# The surface Patterson map from fractional-order reflections

I want the real-space meaning of the Fourier series of the in-plane intensities of a reconstructed surface when the series is restricted to the fractional-order reflections. I will write the restriction as an average over substrate translations, identify the density whose autocorrelation the series is, and deduce the signs of its peaks.

## 1. Premises and conventions

1. X-rays are scattered kinematically, and the intensities have been reduced to squared structure factors in electron units. The electron density is real, so there is no anomalous dispersion. It is smooth enough for its Fourier series to converge absolutely.
2. The crystal is a slab of arbitrary finite thickness, made of a substrate and a reconstructed surface region. The substrate is periodic under the plane lattice $\Lambda$ spanned by $\mathbf a_1$ and $\mathbf a_2$, which I call the $1\times1$ lattice.
3. The reconstruction is commensurate and forms a single domain. The whole slab is periodic under the superlattice $\Lambda_s$ spanned by $\mathbf A_i=\sum_j G_{ij}\mathbf a_j$, where $G$ is an integer matrix with $N=|\det G|\ge2$. The supercell has the area $S=N|\mathbf a_1\times\mathbf a_2|$.
4. The momentum transfer $\mathbf q$ lies in the surface plane, so $l=0$. The phase factor then does not depend on height, and the scattering is that of the density projected on the plane, which I call $\rho(\mathbf r)$.

I refer coordinates and indices to the substrate cell:

$$\mathbf r=x\,\mathbf a_1+y\,\mathbf a_2,\qquad \mathbf q=h\,\mathbf a_1^*+k\,\mathbf a_2^*,\qquad \mathbf a_i\cdot\mathbf a_j^*=2\pi\delta_{ij},$$

so that $\mathbf q\cdot\mathbf r=2\pi(hx+ky)$. A function periodic under $\Lambda_s$ has Fourier components at those $\mathbf q$ for which $\mathbf q\cdot\mathbf A_1=2\pi H$ and $\mathbf q\cdot\mathbf A_2=2\pi K$ with integers $H$ and $K$. Inserting the definition of $\mathbf A_i$, I find the reflections at

$$\begin{pmatrix}h\\k\end{pmatrix}=G^{-1}\begin{pmatrix}H\\K\end{pmatrix}.\tag{1}$$

A reflection is of *integer order* if $h$ and $k$ are both integers, and of *fractional order* otherwise. The structure factor of one supercell and its inversion are

$$F_{\mathbf q}\equiv F_{hk0}=\int_S\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^2r,\qquad \rho(\mathbf r)=\frac1S\sum_{\mathbf q}F_{\mathbf q}\,e^{-i\mathbf q\cdot\mathbf r}.\tag{2}$$

Because $\rho$ is real, $F_{-\mathbf q}=F_{\mathbf q}^*$, which is Friedel's law.

## 2. The full Patterson function

I define the Patterson function as the autocorrelation of the projected density over one supercell,

$$P(\mathbf r)=\int_S\rho(\mathbf u)\,\rho(\mathbf u+\mathbf r)\,d^2u.$$

Inserting the series (2) for both factors gives

$$P(\mathbf r)=\frac1{S^2}\sum_{\mathbf q,\mathbf q'}F_{\mathbf q'}F_{\mathbf q}\,e^{-i\mathbf q\cdot\mathbf r}\int_S e^{-i(\mathbf q+\mathbf q')\cdot\mathbf u}\,d^2u.$$

The integral equals $S$ for $\mathbf q'=-\mathbf q$ and vanishes for every other pair of reflections. Friedel's law turns $F_{-\mathbf q}F_{\mathbf q}$ into $|F_{\mathbf q}|^2$. This is even in $\mathbf q$, so the sine terms cancel in pairs:

$$P(\mathbf r)=\frac1S\sum_{\mathbf q}|F_{\mathbf q}|^2e^{-i\mathbf q\cdot\mathbf r}=\frac1S\sum_{h,k}|F_{hk0}|^2\cos 2\pi(hx+ky).\tag{3}$$

The map I am after keeps the same prefactor and drops the integer orders:

$$P_f(\mathbf r)=\frac1S\sum_{(h,k)\ \mathrm{fractional}}|F_{hk0}|^2\cos 2\pi(hx+ky).\tag{4}$$

If $\mathbf q$ is of fractional order, so is $-\mathbf q$. I may therefore use the cosine or the exponential in (4), as in (3).

## 3. An average that selects the integer orders

I put two vectors of $\Lambda$ in the same class when their difference belongs to $\Lambda_s$. A supercell, with opposite edges counted once, contains one member of each class. It has $N$ times the area of the substrate cell and so contains $N$ points of $\Lambda$. There are thus $N$ classes, and I choose representatives $\mathbf t_0=\mathbf 0,\mathbf t_1,\dots,\mathbf t_{N-1}$. These are the substrate translations in the supercell, the zero translation included.

For a reflection $\mathbf q$ I form

$$\chi(\mathbf q)=\frac1N\sum_{j=0}^{N-1}e^{-i\mathbf q\cdot\mathbf t_j}.$$

The choice of representatives does not matter, because $e^{-i\mathbf q\cdot\mathbf R}=1$ for every $\mathbf R$ in $\Lambda_s$.

If $\mathbf q$ is of integer order, each $\mathbf q\cdot\mathbf t_j$ is a multiple of $2\pi$, each term equals 1, and $\chi=1$.

If $\mathbf q$ is of fractional order, at least one of $h$ and $k$ is not an integer. For $\mathbf T=\mathbf a_1$ or $\mathbf T=\mathbf a_2$ I then have $e^{-i\mathbf q\cdot\mathbf T}\ne1$. Adding $\mathbf T$ to all the $\mathbf t_j$ permutes the classes, since two vectors in different classes remain in different classes after a common shift. The sum is therefore unchanged, while each of its terms has been multiplied by $e^{-i\mathbf q\cdot\mathbf T}$. Hence $\chi=e^{-i\mathbf q\cdot\mathbf T}\chi$, which forces $\chi=0$. Together,

$$\chi(\mathbf q)=\begin{cases}1,&\text{integer order},\\0,&\text{fractional order}.\end{cases}\tag{5}$$

## 4. The fractional-order sum

I evaluate (3) at the $N$ points $\mathbf r+\mathbf t_j$ and average. The finite average can be taken inside the series, where it produces the factor $\chi$:

$$\frac1N\sum_jP(\mathbf r+\mathbf t_j)=\frac1S\sum_{\mathbf q}\chi(\mathbf q)\,|F_{\mathbf q}|^2e^{-i\mathbf q\cdot\mathbf r}.$$

By (5) this is the integer-order part of (3). Subtracting it from (3) leaves the fractional-order part:

$$\boxed{\;\frac1S\sum_{(h,k)\ \mathrm{fractional}}|F_{hk0}|^2\cos2\pi(hx+ky)=P(\mathbf r)-\frac1N\sum_{j=0}^{N-1}P(\mathbf r+\mathbf t_j)\;}\tag{6}$$

The fractional-order map is the full Patterson function minus its own average over the substrate translations. This holds under premises 1 to 4 for any $G$, with no assumption about the point symmetry of the structure.

## 5. The density behind the map

I fold the density into the substrate cell and call the remainder $\Delta\rho$:

$$\bar\rho(\mathbf r)=\frac1N\sum_j\rho(\mathbf r+\mathbf t_j),\qquad\Delta\rho=\rho-\bar\rho.\tag{7}$$

A shift by a vector of $\Lambda$ permutes the terms of $\bar\rho$, so $\bar\rho$ has the $1\times1$ periodicity. By (2), shifting the argument by $\mathbf t_j$ multiplies $F_{\mathbf q}$ by $e^{-i\mathbf q\cdot\mathbf t_j}$. The structure factors of $\bar\rho$ are therefore $\chi F_{\mathbf q}$, and those of $\Delta\rho$ are $(1-\chi)F_{\mathbf q}$.

The function $\Delta\rho$ is real and periodic under $\Lambda_s$, which is all that the derivation of (3) used. Its autocorrelation thus has the coefficients $(1-\chi)^2|F_{\mathbf q}|^2$. Since $\chi$ is 0 or 1, $(1-\chi)^2=1-\chi$, and these are the coefficients of (4):

$$\boxed{\;P_f(\mathbf r)=\int_S\Delta\rho(\mathbf u)\,\Delta\rho(\mathbf u+\mathbf r)\,d^2u\;}\tag{8}$$

I draw two consequences.

**Anything with the substrate periodicity drops out.** Adding a $1\times1$ function to $\rho$ adds the same function to $\bar\rho$ and leaves $\Delta\rho$ unchanged. The map is independent of the thickness of the substrate and of every layer that keeps the $1\times1$ periodicity.

**The sign of the deviation is lost.** Equation (8) is quadratic, so $\Delta\rho$ and $-\Delta\rho$ give the same map. On a rigid substrate, a layer that fills one of the $N$ equivalent sites in the supercell and a layer of the same atoms that fills the other $N-1$ add up to a $1\times1$ layer. Their deviations are opposite, and their fractional-order maps coincide.

## 6. Positive and negative peaks

I suppose that at least one fractional-order intensity is nonzero. At the origin every cosine in (4) equals 1, so

$$P_f(\mathbf 0)=\frac1S\sum_{\mathrm{fractional}}|F_{hk0}|^2=\int_S(\Delta\rho)^2\,d^2u>0,\qquad|P_f(\mathbf r)|\le P_f(\mathbf 0).$$

The origin is a positive peak and a global maximum.

Next I sum (4) over the points $\mathbf r+\mathbf t_j$. In the exponential form each term acquires the factor $N\chi$, which vanishes for fractional orders. At every $\mathbf r$, therefore,

$$\sum_{j=0}^{N-1}P_f(\mathbf r+\mathbf t_j)=0.\tag{9}$$

Each positive value is balanced by the values at the $N-1$ points displaced from it by substrate translations. Integrating (9) over the supercell shows that the map has zero mean. Setting $\mathbf r=\mathbf 0$ shows that the $N-1$ values $P_f(\mathbf t_j)$ with $j\ne0$ add up to $-P_f(\mathbf 0)$. The smallest of them cannot exceed their mean, so

$$\min_{\mathbf r}P_f(\mathbf r)\le-\frac{P_f(\mathbf 0)}{N-1}<0.\tag{10}$$

The map is continuous and periodic, so it attains this negative minimum. It has peaks of both signs even for complete, error-free data, whereas $P$, the autocorrelation of a non-negative density, is nowhere negative.

## 7. The map of a set of atoms

To locate the peaks I take model atoms with $Z_\mu$ electrons at the positions $\mathbf r_\mu$ in the supercell. All have the same normalised Gaussian profile $p(\mathbf r)=e^{-r^2/2\sigma^2}/(2\pi\sigma^2)$. By section 5 I may leave out every $1\times1$ layer. The Fourier transform of the profile gives

$$F_{\mathbf q}=e^{-\sigma^2q^2/2}\sum_\mu Z_\mu e^{i\mathbf q\cdot\mathbf r_\mu}.\tag{11}$$

In the correlation of two Gaussians the variances add, so a pair of atoms contributes the profile

$$g(\mathbf r)=\int p(\mathbf u)\,p(\mathbf u+\mathbf r)\,d^2u=\frac{e^{-r^2/4\sigma^2}}{4\pi\sigma^2},$$

centred on the interatomic vector $\mathbf r_{\nu\mu}=\mathbf r_\nu-\mathbf r_\mu$. Each of the two densities in $P$ contains a sum over $\Lambda_s$. One sum extends the cell integral to the whole plane, and the other remains:

$$P(\mathbf r)=\sum_{\mu,\nu}Z_\mu Z_\nu\sum_{\mathbf R\in\Lambda_s}g(\mathbf r-\mathbf r_{\nu\mu}-\mathbf R).$$

I insert this in (6). As $\mathbf R$ runs through $\Lambda_s$ and $j$ through the classes, $\mathbf R-\mathbf t_j$ runs once through $\Lambda$. Hence

$$P_f(\mathbf r)=\sum_{\mu,\nu}Z_\mu Z_\nu\sum_{\mathbf T\in\Lambda}w(\mathbf T)\,g(\mathbf r-\mathbf r_{\nu\mu}-\mathbf T),\tag{12}$$

with $w=1-1/N$ for $\mathbf T$ in $\Lambda_s$ and $w=-1/N$ otherwise. In each supercell, an interatomic vector gives one positive Gaussian, reduced by the factor $1-1/N$, and $N-1$ negative copies displaced by the substrate translations. Their weights add up to zero, as (9) requires.

## 8. The $(\sqrt3\times\sqrt3)R30^\circ$ cell

I take $\mathbf a_1$ and $\mathbf a_2$ of length $a$ at the angle $2\pi/3$. Then $r^2=a^2(x^2-xy+y^2)$, and inverting this metric gives $q^2=16\pi^2(h^2+hk+k^2)/(3a^2)$. The superlattice has

$$G=\begin{pmatrix}2&1\\-1&1\end{pmatrix},\qquad N=3,\qquad S=\frac{3\sqrt3}{2}a^2.$$

A substrate vector $m\mathbf a_1+n\mathbf a_2$ equals $\tfrac13(m+n)\mathbf A_1+\tfrac13(2n-m)\mathbf A_2$, so it belongs to $\Lambda_s$ when $m+n$ is divisible by 3. I can choose $\mathbf 0$, $\mathbf a_1$ and $-\mathbf a_1$ as the three translations, and the weights in (12) become $w=\tfrac23\cos[2\pi(m+n)/3]$, that is, $\tfrac23$ or $-\tfrac13$.

Equation (1) gives $h=(H-K)/3$ and $k=h+K$. The fractional orders are thus $(m+\tfrac13,n+\tfrac13)$, with integers $m$ and $n$, and their Friedel mates. The mates contribute equally, so (4) becomes

$$P_f(x,y)=\frac2S\sum_{m,n}|F_{m+1/3,\,n+1/3,\,0}|^2\cos2\pi\left[(m+\tfrac13)x+(n+\tfrac13)y\right].\tag{13}$$

The map is even, so (9) at the origin reads $P_f(\mathbf 0)+2P_f(\mathbf a_1)=0$. For any structure with this cell,

$$P_f(\pm\mathbf a_1)=-\tfrac12P_f(\mathbf 0).\tag{14}$$

If the intensities also have threefold symmetry, these points are global minima. To see this I group the fractional orders into triples related by rotations through $2\pi/3$. The three wave vectors add up to zero, and so do their phases $\theta_i=\mathbf q_i\cdot\mathbf r$. Then

$$3+2(\cos\theta_1+\cos\theta_2+\cos\theta_3)=|1+e^{i\theta_1}+e^{-i\theta_2}|^2\ge0.$$

The cosines of a triple add up to at least $-\tfrac32$, against 3 at the origin. Summing over the triples with their non-negative intensities gives $P_f(\mathbf r)\ge-\tfrac12P_f(\mathbf 0)$.

## 9. Numerical illustration: a model of Pb on Ge(111)

I assume one Pb atom per $(\sqrt3\times\sqrt3)R30^\circ$ cell, placed at the origin above the centre of a triangle of top-layer Ge atoms. The undisplaced Ge sites have the coordinates

$$\mathbf b_1=(\tfrac23,\tfrac13),\qquad\mathbf b_2=(-\tfrac13,\tfrac13),\qquad\mathbf b_3=(-\tfrac13,-\tfrac23),$$

each at the distance $a/\sqrt3$ from the origin. I move these three atoms towards the adatom by $\delta$ in projection, to $(1-\varepsilon)\mathbf b_i$ with $\varepsilon=\sqrt3\,\delta/a$. All deeper layers keep the $1\times1$ periodicity and drop out.

The electron numbers are the atomic numbers, $Z_{\rm Pb}$ = 82 and $Z_{\rm Ge}$ = 32. I assume the round values $a$ = 4.0 Å, $\sigma$ = 0.3 Å and $\delta$ = 0.2 Å, which give $\varepsilon$ = 0.0866 and $S$ = 41.6 Å². The geometry and these lengths are assumptions, so the results below belong to the model.

**Structure factors.** Equation (11) becomes

$$F_{hk0}=e^{-\sigma^2q^2/2}\Big[Z_{\rm Pb}+Z_{\rm Ge}\sum_{i=1}^3e^{i(1-\varepsilon)\mathbf q\cdot\mathbf b_i}\Big].$$

The differences $\mathbf b_1-\mathbf b_2=\mathbf a_1$ and $\mathbf b_1-\mathbf b_3=\mathbf a_1+\mathbf a_2$ lie in the two nonzero classes. For $\delta=0$ the Ge sum therefore vanishes at fractional orders by (5), and the Pb term remains. The displacement changes the amplitudes as follows.

| $(h,k)$ | Amplitude, Ge undisplaced | Amplitude, Ge displaced |
|---|---|---|
| $(\tfrac13,\tfrac13)$ | 78.1 | 88.1 |
| $(\tfrac23,\tfrac23)$ | 67.3 | 52.9 |
| $(\tfrac43,\tfrac13)$ | 58.0 | 55.5 |
| $(\tfrac53,\tfrac23)$ | 43.2 | 56.1 |

**The origin peak.** In (12) the four self-vectors sit at the origin with the weight $\tfrac23$. Each of the six Ge–Ge vectors puts a copy of weight $-\tfrac13$ at the distance $\varepsilon a=\sqrt3\,\delta$ from it. These Gaussians contribute

$$C_0=\frac{1}{4\pi\sigma^2}\left[\tfrac23Z_{\rm Pb}^2+2Z_{\rm Ge}^2\left(1-e^{-3\delta^2/4\sigma^2}\right)\right]\tag{15}$$

to $P_f(\mathbf 0)$. The Ge part vanishes for $\delta=0$, in agreement with section 5.

**The Pb–Ge feature.** Three Gaussians of (12) gather around $\mathbf b_1$. The Pb–Ge vector itself lies at $\mathbf b_1-\varepsilon\mathbf b_1$ with the weight $\tfrac23$. Copies of the other two lie at $\mathbf b_1-\varepsilon\mathbf b_2$ and $\mathbf b_1-\varepsilon\mathbf b_3$, each with the weight $-\tfrac13$.

Let $s$ be the distance from $\mathbf b_1$ along the line from the origin through $\mathbf b_1$, counted positive outwards. The positive Gaussian is centred on this line at $s=-\delta$. The negative ones are centred at $s=\delta/2$, at the distance $\sqrt3\,\delta/2$ on either side of it. The squared distances from a point on the line are $(s+\delta)^2$ and $s^2-s\delta+\delta^2$, so the three together contribute

$$C(s)=\frac{Z_{\rm Pb}Z_{\rm Ge}}{6\pi\sigma^2}\,e^{-(s^2+\delta^2)/4\sigma^2}\left[e^{-s\delta/2\sigma^2}-e^{s\delta/4\sigma^2}\right].\tag{16}$$

This vanishes at the undisplaced site. It is positive on the side towards which the Ge atom has moved and negative on the other side. To first order in $\delta$,

$$C(s)\simeq-\frac{Z_{\rm Pb}Z_{\rm Ge}\,\delta}{8\pi\sigma^4}\,s\,e^{-s^2/4\sigma^2},$$

with extrema at $s=\pm\sqrt2\,\sigma$. In this limit the displacement sets the height of the two lobes, and the atomic width sets their position. For the assumed values $\sqrt2\,\sigma$ = 0.424 Å. Solving $dC/ds=0$ with the unexpanded form (16), I find the maximum at $s_+$ = −0.460 Å and the minimum at $s_-$ = 0.408 Å.

**The two sides of (6).** I evaluate the left side as the Fourier sum (13), with $m$ and $n$ from $-7$ to $6$. I evaluate the right side as the real-space sum (12), with $\mathbf T=m\mathbf a_1+n\mathbf a_2$ and $m$ and $n$ from $-1$ to $2$. The map values are in electrons² per Å².

| Point | Fourier sum | Real-space sum | Ratio to origin |
|---|---|---|---|
| Origin | 4477 | 4477 | 1 |
| Substrate translation $\mathbf a_1$ | −2238 | −2238 | −0.500 |
| Positive lobe, $s=s_+$ | 686 | 686 | 0.153 |
| Pb–Ge vector, $s=-\delta$ | 438 | 438 | 0.0979 |
| Negative lobe, $s=s_-$ | −540 | −540 | −0.121 |

The two sums agree to within one part in a thousand at all five points. The local expression (15) reproduces the first row, and (16) the last three, to within one per cent. The second row is the negative peak required by (14), and it is a global minimum because the model has threefold symmetry.

Along the line through $\mathbf b_1$, the sum (12) has a maximum within 0.01 Å of $s_+$, which lies 1.85 Å from the origin. The projected Pb–Ge distance in the model is 2.11 Å. The two negative copies have pushed the positive peak away from the interatomic vector: reading that peak as the Pb–Ge vector would give an inward displacement of 0.46 Å, more than twice the 0.2 Å from which the map was built.

The sum of three Gaussians in (16) shows how this shift arises: I plot the positive Gaussian of the Pb–Ge vector, the two negative copies together, and their sum $C(s)$ along the line through $\mathbf b_1$, for $\sigma$ = 0.3 Å and $\delta$ = 0.2 Å. The positive Gaussian peaks at $s=-\delta$, but the copies cancel most of it there and all of it at $s=0$. What remains is a pair of lobes of opposite sign, with the maximum at $s_+$ = −0.460 Å, well to the inner side of the interatomic vector.

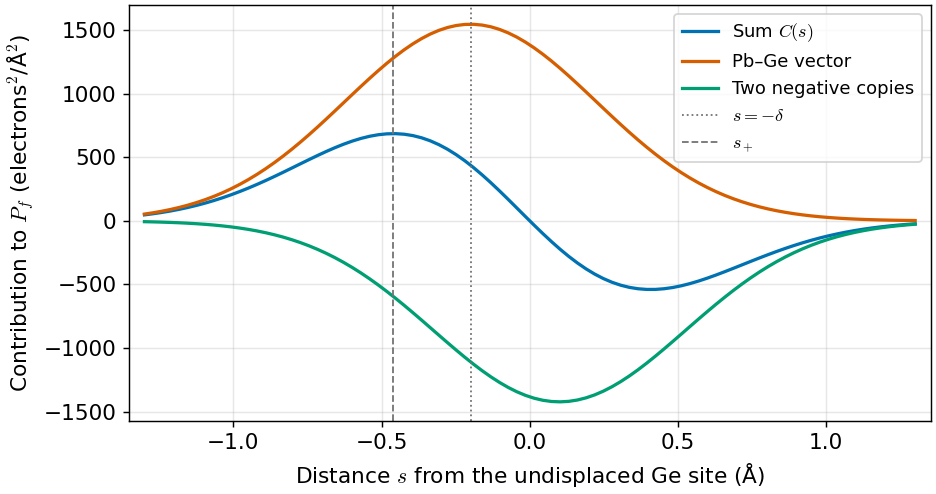

